# The long-range tail of orientational correlations in a polar fluid

**Student:** The dipole–dipole energy falls off as $r^{-3}$, and a dielectric weakens electrostatic interactions by a factor $1/\varepsilon$. So I expect two distant molecules in a polar liquid to be correlated as if they had the bare interaction divided by $\varepsilon$. Why should the answer contain $(\varepsilon-1)^2$ as well?

**Lecturer:** Your guess treats the two molecules as bare dipoles in a continuum, although each is correlated with its own neighbours. We can derive the factor that it misses. We shall relate the $r^{-3}$ tail of a correlation function to its Fourier transform at small wave number, solve the Ornstein–Zernike equation in that limit, and express the solution through the dielectric constant.

## Conventions and premises

**Lecturer:** I use Gaussian units and $\beta=1/k_BT$. The number density is $\rho$. Molecule $i$ sits at $\mathbf r_i$ and carries the dipole moment $\mu\mathbf e_i$, where $\mathbf e_i$ is a unit vector, and $\mathbf r=\mathbf r_1-\mathbf r_2$ has length $r$ and direction $\hat{\mathbf r}$. Angle brackets are normalised averages over orientations, so $\langle\mathbf e\rangle=0$ and $\langle\mathbf e\mathbf e\rangle=\mathsf I/3$, with $\mathsf I$ the unit tensor. Define

$$
\mathsf T(\hat{\mathbf r})=3\hat{\mathbf r}\hat{\mathbf r}-\mathsf I,\qquad \Delta=\mathbf e_1\cdot\mathbf e_2,\qquad D(\hat{\mathbf r})=\mathbf e_1\cdot\mathsf T(\hat{\mathbf r})\cdot\mathbf e_2 .
$$

The dipolar pair energy and the dimensionless coupling strength are

$$
u_{dd}=-\frac{\mu^2D(\hat{\mathbf r})}{r^3},\qquad y=\frac{4\pi\beta\rho\mu^2}{9}. \tag{1}
$$

There are five premises.

1. The fluid is classical, infinite, homogeneous, and invariant under rotations and reflections. Its molecules are rigid, axially symmetric and not polarisable, and their pair energy $u$ tends to $u_{dd}$ at large $r$.
2. The total correlation function $h=g-1$, where $g$ is the pair distribution function, and the direct correlation function $c$ are bounded and square-integrable in $\mathbf r$. They obey the Ornstein–Zernike equation $h(12)=c(12)+\rho\int d^3r_3\,\langle c(13)h(32)\rangle_3$.
3. The function $c$ tends to $-\beta u$, in the following sense. Write $c=c_d+c_s$, where $c_d=-\beta u_{dd}$ beyond a molecular distance $d$ and $c_d=0$ within it. Then $|c_s|\le m(r)$ for all orientations, with $\int m\,d^3r$ finite.
4. The fluid is stable against long-wavelength fluctuations: the limit at small wave number of the operator $1-\rho\mathcal C$, defined below, has eigenvalues bounded below by a positive number.
5. The function $r^3h^{112}(r)$ is bounded and tends to some limit $A$ as $r\to\infty$.

**Student:** You have not said what $h^{112}$ is. And I don't accept that $h$ consists of just a couple of angular functions.

**Lecturer:** It need not. Take the full $h$ and form its dipolar moment, $\mathsf G(\mathbf r)=9\langle\mathbf e_1\,h(12)\,\mathbf e_2\rangle$. By premise 1 this is a second-rank tensor built from the single vector $\mathbf r$, with no handedness, so it is a combination of $\mathsf I$ and $\mathsf T$:

$$
\mathsf G(\mathbf r)=h^{110}(r)\,\mathsf I+h^{112}(r)\,\mathsf T(\hat{\mathbf r}). \tag{2}
$$

This defines the two radial functions. The factor 9 makes them the coefficients in $h=h^{110}\Delta+h^{112}D+\dots$, where the dots stand for everything orthogonal to the products of a component of $\mathbf e_1$ with a component of $\mathbf e_2$. Nothing has been discarded.

**Student:** Then premise 5 assumes the answer. You have put in the power $r^{-3}$ by hand.

**Lecturer:** I have assumed that a limit exists, and I have allowed it to be zero. That covers exponential decay and every power faster than $r^{-3}$. What has to be shown is that $A$ cannot vanish, and what its value is. Premise 3 is likewise a hypothesis, and the result will be an implication: if $c$ behaves in that way, then $A$ is fixed by $\varepsilon$, $y$ and $\rho$.

## What a tail looks like in Fourier space

**Lecturer:** Define the transform by $\tilde f(\mathbf k)=\int d^3r\,e^{i\mathbf k\cdot\mathbf r}f(\mathbf r)$. The components of $\mathsf T$ are spherical harmonics of degree 2. In Rayleigh's expansion of the plane wave they therefore pick out the term with the spherical Bessel function $j_2$, which carries the factor $i^2=-1$:

$$
\int d\Omega_{\mathbf r}\,e^{i\mathbf k\cdot\mathbf r}\,\mathsf T(\hat{\mathbf r})=-4\pi j_2(kr)\,\mathsf T(\hat{\mathbf k}).
$$

So a term $f^{112}(r)D(\hat{\mathbf r})$ transforms into $\tilde f^{112}(k)D(\hat{\mathbf k})$, and a term $f^{110}(r)\Delta$ into $\tilde f^{110}(k)\Delta$, where

$$
\tilde f^{112}(k)=-4\pi\int_0^\infty r^2j_2(kr)f^{112}(r)\,dr,\qquad \tilde f^{110}(k)=4\pi\int_0^\infty r^2j_0(kr)f^{110}(r)\,dr. \tag{3}
$$

**Student:** But $j_2(0)=0$. Doesn't $\tilde f^{112}$ simply vanish as $k\to0$?

**Lecturer:** It does when $r^2f^{112}$ is absolutely integrable. With an $r^{-3}$ tail it is not, and you may not take the limit inside that integral. Put $x=kr$ and $\phi(r)=r^3h^{112}(r)$ first:

$$
\tilde h^{112}(k)=-4\pi\int_0^\infty\frac{j_2(x)}{x}\,\phi(x/k)\,dx .
$$

The weight $j_2(x)/x$ is absolutely integrable, since it is proportional to $x$ near the origin and is bounded by a multiple of $x^{-2}$ far from it. By premise 5, $\phi$ is bounded and $\phi(x/k)\to A$ for each $x>0$. The dominated convergence theorem now lets us take the limit inside. The remaining integral follows from the recurrence relation

$$
\frac{d}{dx}\frac{j_1(x)}{x}=-\frac{j_2(x)}{x} \tag{4}
$$

and from $j_1(x)/x\to1/3$ as $x\to0$. It equals $1/3$, so

$$
\lim_{k\to0}\tilde h^{112}(k)=-\frac{4\pi}{3}A. \tag{5}
$$

The amplitude of the tail can be read from the transform at small $k$.

The same steps apply to $c_d$, whose radial factor is $\beta\mu^2/r^3$ for $r>d$. The integral now starts at $x=kd$, and (4) and (1) give

$$
\rho\,\tilde c_d=-4\pi\beta\rho\mu^2\,\frac{j_1(kd)}{kd}\,D(\hat{\mathbf k})\;\longrightarrow\;-3y\,D(\hat{\mathbf k})\qquad(k\to0). \tag{6}
$$

**Student:** That limit depends on the direction of $\mathbf k$. What is the value at $\mathbf k=0$ itself?

**Lecturer:** We never need one. The fluid is infinite from the start, we work at $k>0$, and we let $k$ tend to zero along a fixed direction. By (5), this dependence on direction is the very form that an $r^{-3}$ tail takes in Fourier space. Notice also that the arbitrary distance $d$ has dropped out of the limit.

## The Ornstein–Zernike equation at small wave number

**Lecturer:** At fixed $\mathbf k$, regard $\tilde c$ as the kernel of an operator $\mathcal C$ that acts on functions of orientation,

$$
(\mathcal C\psi)(\mathbf e_1)=\langle\tilde c(\mathbf k;\mathbf e_1,\mathbf e_2)\,\psi(\mathbf e_2)\rangle_2 ,
$$

and define $\mathcal H$ from $\tilde h$ in the same way. By the convolution theorem, premise 2 becomes $\mathcal H=\mathcal C+\rho\,\mathcal C\mathcal H$, or

$$
1+\rho\mathcal H=(1-\rho\,\mathcal C)^{-1}. \tag{7}
$$

We want the diagonal elements of the left side for the normalised functions $\psi_{\mathbf n}=\sqrt3\,\mathbf n\cdot\mathbf e$, where $\mathbf n$ is a unit vector. From the definition of $\mathsf G$, they are $\mathbf n\cdot\mathsf S\cdot\mathbf n$, with

$$
\mathsf S(\mathbf k)=\mathsf I+\frac{\rho}{3}\tilde{\mathsf G}(\mathbf k)=\mathsf I+\frac{\rho}{3}\left[\tilde h^{110}\,\mathsf I+\tilde h^{112}\,\mathsf T(\hat{\mathbf k})\right].
$$

The tensor $\mathsf T(\hat{\mathbf k})$ has the eigenvalue $2$ along $\mathbf k$ and the eigenvalue $-1$ in the two directions perpendicular to it. So $\mathsf S$ has a longitudinal and a transverse eigenvalue,

$$
S_L(k)=1+\frac{\rho}{3}\left(\tilde h^{110}+2\tilde h^{112}\right),\qquad S_T(k)=1+\frac{\rho}{3}\left(\tilde h^{110}-\tilde h^{112}\right), \tag{8}
$$

and their difference isolates the function we are after:

$$
\rho\,\tilde h^{112}(k)=S_L(k)-S_T(k). \tag{9}
$$

**Student:** To get those elements you must invert an operator that couples infinitely many spherical harmonics. Are you going to truncate it after all?

**Lecturer:** No, because the couplings disappear in the limit. Consider $c_s$ first. By premise 3,

$$
|\tilde c_s(\mathbf k)-\tilde c_s(0)|\le\int m(r)\,|e^{i\mathbf k\cdot\mathbf r}-1|\,d^3r ,
$$

and the right side tends to zero with $k$, again by dominated convergence. The bound does not involve the orientations, so the convergence is uniform in them. In $\tilde c_s(0)$ the separation has been integrated out. What remains is unchanged by a common rotation of $\mathbf e_1$ and $\mathbf e_2$, so it is a function of $\mathbf e_1\cdot\mathbf e_2$ and has a Legendre expansion,

$$
\tilde c_s(0)=\sum_{l=0}^\infty a_l\,P_l(\mathbf e_1\cdot\mathbf e_2).
$$

By the addition theorem, this kernel multiplies each spherical harmonic of degree $l$ by $a_l/(2l+1)$. It mixes none of them, and it multiplies all three functions of degree 1 by the same number, $a_1/3$.

Now take the dipolar part (6). The kernel $D(\hat{\mathbf k})$ is linear in $\mathbf e_2$, so it annihilates every harmonic with $l\ne1$. On the remaining ones,

$$
\langle D(\hat{\mathbf k})\,\psi_{\mathbf n}(\mathbf e_2)\rangle_2=\frac{\sqrt3}{3}\,\mathbf e_1\cdot\mathsf T(\hat{\mathbf k})\cdot\mathbf n ,
$$

which is $\tfrac23\psi_{\mathbf n}$ for $\mathbf n$ along $\mathbf k$ and $-\tfrac13\psi_{\mathbf n}$ for $\mathbf n$ perpendicular to it. These functions are therefore eigenfunctions of the limit of $1-\rho\,\mathcal C$. With the abbreviation $b=1-\rho a_1/3$, the longitudinal eigenvalue is $b+2y$ and the transverse one is $b-y$.

**Student:** You have found the limit of the operator. You need the limit of its inverse.

**Lecturer:** That is the purpose of premise 4. Uniform convergence of the kernel implies convergence in the operator norm. The limiting operator has a bounded inverse by premise 4, and inversion is continuous in the norm at such an operator. The two limits therefore agree. From here on, $S_L$ and $S_T$ without an argument denote the limits $k\to0$. Both are finite and positive, and (7) gives

$$
\frac1{S_L}=b+2y,\qquad \frac1{S_T}=b-y .
$$

The short-range structure enters through the single unknown number $b$. Subtracting removes it:

$$
\frac1{S_L}-\frac1{S_T}=3y. \tag{10}
$$

## Bringing in the dielectric constant

**Student:** So far there is no dielectric in sight. If you now borrow a cavity field or a Lorentz field, you will have added a continuum model to the premises.

**Lecturer:** Neither is needed. Apply a weak static external field $\mathbf E_0(\mathbf r)$, which adds $-\mu\sum_i\mathbf e_i\cdot\mathbf E_0(\mathbf r_i)$ to the energy. The microscopic polarisation is $\mathbf p(\mathbf r)=\mu\sum_i\mathbf e_i\,\delta(\mathbf r-\mathbf r_i)$. Because the dipoles are rigid, it has no induced part. Expanding the Boltzmann factor to first order in the field gives its mean value,

$$
\mathbf P(\mathbf r)=\beta\int d^3r'\;\overline{\mathbf p(\mathbf r)\mathbf p(\mathbf r')}\cdot\mathbf E_0(\mathbf r'),
$$

where the bar is the ensemble average without the field. That average has a term from one molecule and a term from distinct pairs. In the second, $g$ may be replaced by $h$ because $\langle\mathbf e\rangle=0$. Hence

$$
\overline{\mathbf p(\mathbf r)\mathbf p(\mathbf r')}=\mu^2\left[\frac{\rho}{3}\,\delta(\mathbf r-\mathbf r')\,\mathsf I+\frac{\rho^2}{9}\,\mathsf G(\mathbf r-\mathbf r')\right].
$$

Its transform is $(\rho\mu^2/3)\,\mathsf S$, and with (1) we obtain

$$
4\pi\tilde{\mathbf P}=3y\,\mathsf S(\mathbf k)\cdot\tilde{\mathbf E}_0. \tag{11}
$$

This is the response to the external field. The forces that the molecules exert on one another are already contained in $\mathsf S$, so no local field has to be supplied.

**Student:** But $\varepsilon$ refers to the Maxwell field, not to the external field.

**Lecturer:** Yes. The Maxwell field $\mathbf E$ is $\mathbf E_0$ plus the electrostatic field of the mean polarisation. That added field has no curl, and its divergence is $-4\pi\nabla\cdot\mathbf P$. In Fourier space these two conditions give

$$
\tilde{\mathbf E}=\tilde{\mathbf E}_0-4\pi\,\hat{\mathbf k}\,(\hat{\mathbf k}\cdot\tilde{\mathbf P}).
$$

The field of external charges is longitudinal, and for it (11) gives $\tilde E=[1-3yS_L(k)]\tilde E_0$. The static dielectric constant is defined by $4\pi\tilde P=(\varepsilon-1)\tilde E$ in the limit $k\to0$. Thus

$$
\varepsilon-1=\frac{3yS_L}{1-3yS_L},\qquad\text{or}\qquad \frac1\varepsilon=1-3yS_L .
$$

Multiplying (10) by $S_L$ shows that $1-3yS_L=S_L/S_T$. Therefore

$$
\varepsilon=\frac{S_T}{S_L},\qquad S_L=\frac{\varepsilon-1}{3y\,\varepsilon},\qquad S_T=\frac{\varepsilon-1}{3y}. \tag{12}
$$

Since $S_T$ is finite and positive, $\varepsilon$ is finite and greater than 1 for $y>0$.

**Student:** You defined $\varepsilon$ with a longitudinal field. Would a transverse one give a different number?

**Lecturer:** Insert a transverse $\mathbf E_0$ in the energy as a formal probe. The polarisation is then transverse and produces no field, so $\tilde{\mathbf E}=\tilde{\mathbf E}_0$, and (11) gives $4\pi\tilde P=3yS_T\tilde E$. By (12) the coefficient is again $\varepsilon-1$. The two definitions agree because the right side of (10) is $3y$, and that value came from premise 3.

## The tail

**Lecturer:** Now combine the pieces. Equations (9) and (12) give

$$
\rho\lim_{k\to0}\tilde h^{112}(k)=\frac{\varepsilon-1}{3y}\left(\frac1\varepsilon-1\right)=-\frac{(\varepsilon-1)^2}{3y\,\varepsilon}.
$$

By (5) the left side is $-4\pi\rho A/3$. Solving for $A$, we have the result:

$$
\boxed{\,h^{112}(r)\sim\frac{A}{r^3}=\frac{(\varepsilon-1)^2}{4\pi\varepsilon\,y\,\rho\,r^3}\qquad(r\to\infty).\,} \tag{13}
$$

Because $\varepsilon>1$, the amplitude is strictly positive. The faster decays that premise 5 allowed are excluded. The sign is that of the bare interaction: distant molecules favour the head-to-tail arrangement along the line joining them, where $D=2$, and the antiparallel arrangement side by side, where $D=1$.

**Student:** I still don't see a screened interaction in it. It does not even contain $\mu^2$ explicitly.

**Lecturer:** Use (1) in the form $1/(4\pi\rho)=\beta\mu^2/(9y)$. Then

$$
A=\frac{\beta\mu_{\rm eff}^2}{\varepsilon},\qquad \mu_{\rm eff}=\frac{\varepsilon-1}{3y}\,\mu , \tag{14}
$$

and so

$$
h^{112}(r)\,D(\hat{\mathbf r})\sim-\beta u_{\rm eff},\qquad u_{\rm eff}=-\frac{\mu_{\rm eff}^2\,D(\hat{\mathbf r})}{\varepsilon\,r^3}.
$$

This $u_{\rm eff}$ is the energy of two point dipoles of moment $\mu_{\rm eff}$ embedded in a uniform medium of dielectric constant $\varepsilon$. Your factor $1/\varepsilon$ is there, but each of the two molecules enters with an effective moment in place of $\mu$.

**Student:** Isn't that division arbitrary? I could absorb the $1/\varepsilon$ into the moments.

**Lecturer:** You could, since the derivation fixes the product. Assigning one factor $1/\varepsilon$ to the medium is a convention. With that convention, however, (12) identifies the effective moment as a correlation sum, $\mu_{\rm eff}=\mu S_T$, which by (8) consists of the molecule's own moment plus a contribution from the molecules correlated with it. The amplitude then takes the form

$$
A=\beta\mu^2S_LS_T .
$$

This also supplies a check. Let $\rho\to0$ at fixed temperature, with $a_1$ bounded. Then $y\to0$ and $b\to1$, so $S_L$ and $S_T$ both tend to 1. The amplitude tends to $\beta\mu^2$, the value found by expanding $e^{-\beta u}-1$ for an isolated pair.

**Student:** One more objection. The volume integral of $r^{-3}$ diverges. Doesn't the tail make the total orientational correlation around a molecule infinite?

**Lecturer:** The correlation of $\mathbf e_1\cdot\mathbf e_2$ is measured by the trace of $\mathsf G$, and $\mathsf T$ is traceless, so $h^{112}$ drops out of it. The Kirkwood factor, defined as $g_K=1+(\rho/3)\lim_{k\to0}\tilde h^{110}(k)$, follows from (8) and (12):

$$
g_K=\frac{S_L+2S_T}{3}=\frac{(\varepsilon-1)(2\varepsilon+1)}{9y\,\varepsilon}.
$$

It is finite. It also gives a second expression for the effective moment, $\mu_{\rm eff}=3\varepsilon g_K\mu/(2\varepsilon+1)$.

## Illustration: dipolar hard spheres in the mean spherical approximation

**Student:** I would like to see a function that does approach this tail, computed at finite distances.

**Lecturer:** Take hard spheres of diameter $d$ with point dipoles at their centres, at the packing fraction $\eta=\pi\rho d^3/6$. The mean spherical approximation (MSA) closes the Ornstein–Zernike equation with

$$
h=-1\quad(r<d),\qquad c=\frac{\beta\mu^2D(\hat{\mathbf r})}{r^3}\quad(r>d).
$$

Thus $c_s$ vanishes outside the core, as premise 3 permits. Seek $h$ and $c$ in the form $f=f^{000}(r)+f^{110}(r)\Delta+f^{112}(r)D$, which is compatible with both conditions. Such a kernel is diagonal on the constant function and on the longitudinal and transverse functions $\psi_{\mathbf n}$ at every $k$. The isotropic part therefore separates from the rest, which becomes two scalar equations:

$$
\tilde h_X=\tilde c_X+\frac{\rho}{3}\,\tilde c_X\tilde h_X\quad(X=L,T),\qquad \tilde f_L=\tilde f^{110}+2\tilde f^{112},\quad \tilde f_T=\tilde f^{110}-\tilde f^{112}. \tag{15}
$$

**Student:** Those combinations mix a $j_0$ transform with a $j_2$ transform. How can you impose conditions on them in real space?

**Lecturer:** Introduce the auxiliary function

$$
f^\circ(r)=f^{112}(r)-3\int_r^\infty\frac{f^{112}(s)}{s}\,ds .
$$

Take its $j_0$ transform and integrate the second term by parts, using $\int_0^r s^2j_0(ks)\,ds=r^2j_1(kr)/k$. The boundary term vanishes when $r^3f^{112}$ is bounded. The kernel that multiplies $4\pi r^2f^{112}$ becomes $j_0(kr)-3j_1(kr)/(kr)=-j_2(kr)$. By (3), $\tilde f^{112}$ is then the ordinary transform of $f^\circ$. So $\tilde f_L$ and $\tilde f_T$ are the ordinary transforms of $f_L=f^{110}+2f^\circ$ and $f_T=f^{110}-f^\circ$.

Outside the core $c^{110}=0$, and $c^\circ=0$ too, because the two terms of $f^\circ$ cancel for a pure $r^{-3}$ function. Inside the core $h^{110}=h^{112}=0$, so $h^\circ=-3\kappa$, with the constant $\kappa=\int_d^\infty h^{112}(s)\,ds/s$. The closure now reads

$$
h_L=-6\kappa,\quad h_T=3\kappa\quad(r<d),\qquad c_L=c_T=0\quad(r>d).
$$

Divide the longitudinal functions by $6\kappa$ and the transverse ones by $-3\kappa$. Each pair then has $h=-1$ inside the core and $c=0$ outside it, and by (15) it obeys a scalar Ornstein–Zernike equation, at the density $2\kappa\rho$ or $-\kappa\rho$ respectively. These are two Percus–Yevick problems for hard spheres, with packing fractions $2\xi$ and $-\xi$, where $\xi=\kappa\eta$.

**Student:** One of those packing fractions is negative.

**Lecturer:** It is a parameter in an integral equation and counts no particles. We use the known Percus–Yevick solution for a packing fraction $\nu$, continued to the range $-1/2<\nu<1$. With $x=r/d<1$ it is

$$
c_{\rm PY}(x;\nu)=-q(\nu)\left(1+\frac{\nu x^3}{2}\right)+\frac{6\nu(1+\nu/2)^2}{(1-\nu)^4}\,x,\qquad q(\nu)=\frac{(1+2\nu)^2}{(1-\nu)^4}.
$$

Its transform, multiplied by the corresponding density, is

$$
C(k;\nu)=24\nu\int_0^1x^2j_0(kdx)\,c_{\rm PY}(x;\nu)\,dx ,
$$

and integrating the polynomial at $k=0$ gives $1-C(0;\nu)=q(\nu)$. Write $C_L=C(k;2\xi)$ and $C_T=C(k;-\xi)$. These are the quantities $\rho\tilde c_X/3$ in (15), so $S_X(k)=1/(1-C_X)$. In particular $S_L=1/q(2\xi)$ and $S_T=1/q(-\xi)$, and (10) and (12) become

$$
q(2\xi)-q(-\xi)=3y,\qquad \varepsilon=\frac{q(2\xi)}{q(-\xi)}. \tag{16}
$$

The derivative $q'(\nu)=4(1+2\nu)(2+\nu)/(1-\nu)^5$ is positive throughout the range. The left side of the first equation therefore rises steadily from zero to infinity as $\xi$ goes from $0$ to $1/2$, and there is one root in that interval.

To obtain $h^{112}$ at finite distance, use $\rho\tilde h^{112}=S_L(k)-S_T(k)$, $\rho\tilde c^{112}=C_L-C_T$ and the identity $1/(1-C)-1-C=C^2/(1-C)$. Invert the Hankel transform (3) for the difference $h^{112}-c^{112}$, and add the known $c^{112}$. For $r>d$,

$$
h^{112}(r)=\frac{\beta\mu^2}{r^3}-\frac{1}{2\pi^2\rho}\int_0^\infty k^2j_2(kr)\left[\frac{C_L^2}{1-C_L}-\frac{C_T^2}{1-C_T}\right]dk. \tag{17}
$$

**Student:** Then (17) can be compared with (13) without assuming a tail for $h^{112}$ in the integration. What are the numbers?

**Lecturer:** Take $y$ = 3. The root of (16) is $\xi$ = 0.1417, which gives $S_L$ = 0.107, $S_T$ = 3.31 and $\varepsilon$ = 30.8. By (14) the effective moment is 3.31 times the bare one. The amplitude relative to that of an isolated pair is $A/\beta\mu^2=S_LS_T$ = 0.356. Your first guess would have given $1/\varepsilon$ = 0.0325 for this ratio, which is too small by the factor $(\mu_{\rm eff}/\mu)^2$ = 10.9. In the MSA all these values are fixed by $y$.

The plot below follows the ratio $A/\beta\mu^2=S_LS_T$ and your guess $1/\varepsilon$ as functions of $y$ in the MSA, with our example $y$ = 3 marked. Both tend to the isolated-pair value 1 at weak coupling, but the full amplitude falls much more slowly as $y$ grows. The widening gap between the curves on the logarithmic scale is the factor $(\mu_{\rm eff}/\mu)^2$: the growth of the effective moments makes up for much of the screening.

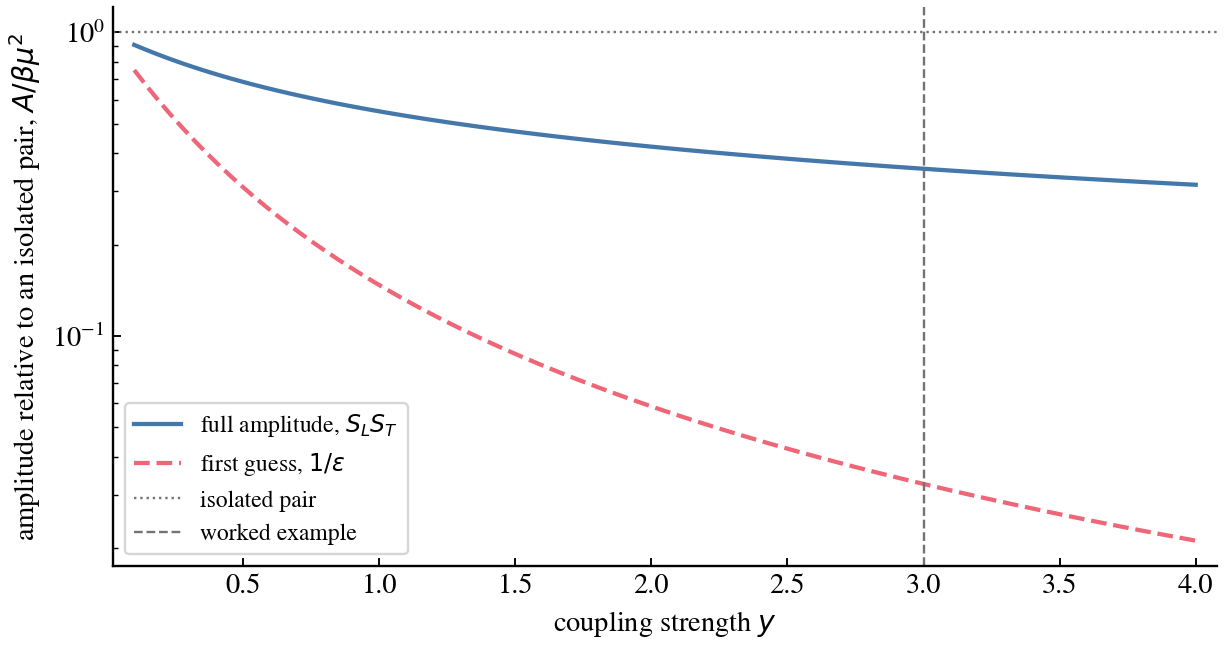

For the amplitude itself we need a density, and I assume the model value $\rho d^3$ = 0.8. Then $\beta\mu^2/d^3$ = 2.69, and (13) gives $A/d^3$ = 0.955. Integrating (17) numerically, with $kd$ running from 0.05 to 39.3, gives the following values for this model.

| $r/d$ | $r^3h^{112}(r)/A$ |
|---|---|
| 1 (contact) | 1.83 |
| 2 | 0.90 |
| 3 | 0.91 |
| 4 | 0.95 |
| 6 | 0.99 |
| 8 | 1.00 |

At contact the correlation is stronger than the asymptotic formula predicts. At eight diameters it agrees with (13) to better than one percent: two molecules at that distance are correlated as dipoles of moment 3.31 $\mu$ whose interaction is screened by a dielectric constant of 30.8.